Four electrons occupy three equivalent sites in a model with round parameters, not a particular molecule. Two electrons fill the lowest orbital $a$; the other two share the degenerate real orbitals $x$ and $y$. This $e^2$ shell gives three low levels: the ground state $^3A_2$, and the singlets $^1E$ and $^1A_1$.

The system is prepared in a single determinant, with $a$ filled and the shell occupied as the legend states. It then evolves under the full Hamiltonian, without spin-orbit coupling. The curves show the probability of finding the starting determinant again.

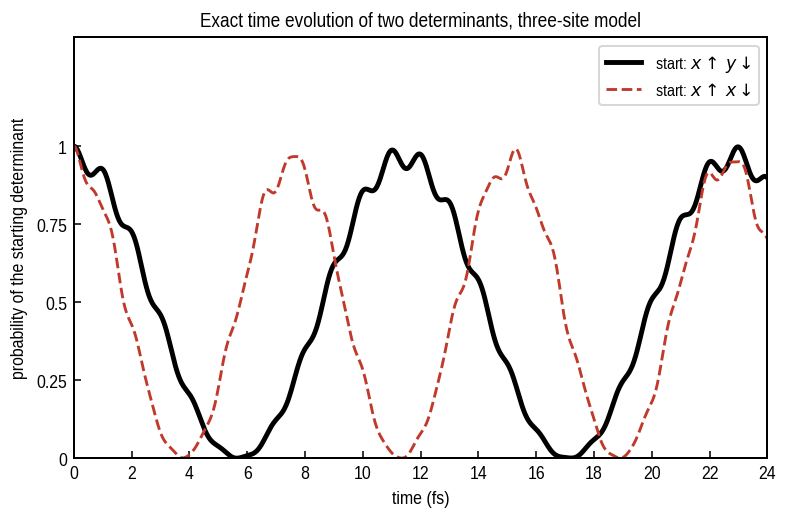

Use the slow oscillations and ignore the small ripples, which come from weak admixtures of higher singlets. With $h=4.136$ eV fs, how far does $^1A_1$ lie above $^3A_2$?

**A.** 0.19 eV  
**B.** 0.55 eV  
**C.** 0.72 eV  
**D.** 0.91 eV

**Answer: D.**

Each slow oscillation is a beat between two levels, so its period $T$ gives their separation, $h/T$. Symmetry identifies the levels:

- $x\uparrow y\downarrow$ is half triplet and half singlet. The singlet half has the symmetry of the product $xy$, which belongs to $^1E$. The solid curve therefore measures $^1E-{}^3A_2$.
- $x\uparrow x\downarrow$ is a pure singlet. Writing $x^2=\tfrac12(x^2+y^2)+\tfrac12(x^2-y^2)$ splits it into equal parts $^1A_1$ and $^1E$. The dashed curve therefore measures the separation of the two singlets.

The solid curve's minima are about 11.5 fs apart, which gives $4.136/11.5\approx0.36$ eV. For the dashed curve, measure from the first minimum to the third and halve the interval. Dividing $h$ by that period gives the second step, and the two steps add up to 0.91 eV.

**Why the others fail**

**A** subtracts the two steps. A beat does not reveal which of its levels is higher, so the subtraction has to be considered. But the dashed curve is the faster one: if $^1A_1$ lay below $^1E$, it would fall 0.19 eV *below* the triplet, which is the ground state.

**B** takes the dashed beat as a distance from the triplet. That starting state contains no triplet, so the beat cannot be referred to it.

**C** doubles the $^1E$ energy. This is the rule for an isolated $e^2$ shell with threefold symmetry, where the three levels are equally spaced. Both curves would then have the same slow period, yet the dashed curve reaches its second deep minimum while the solid one is near a maximum. Configurations with electrons promoted out of $a$ break the rule: they lower $^1E$ more than $^1A_1$, so the upper step is wider than the lower one.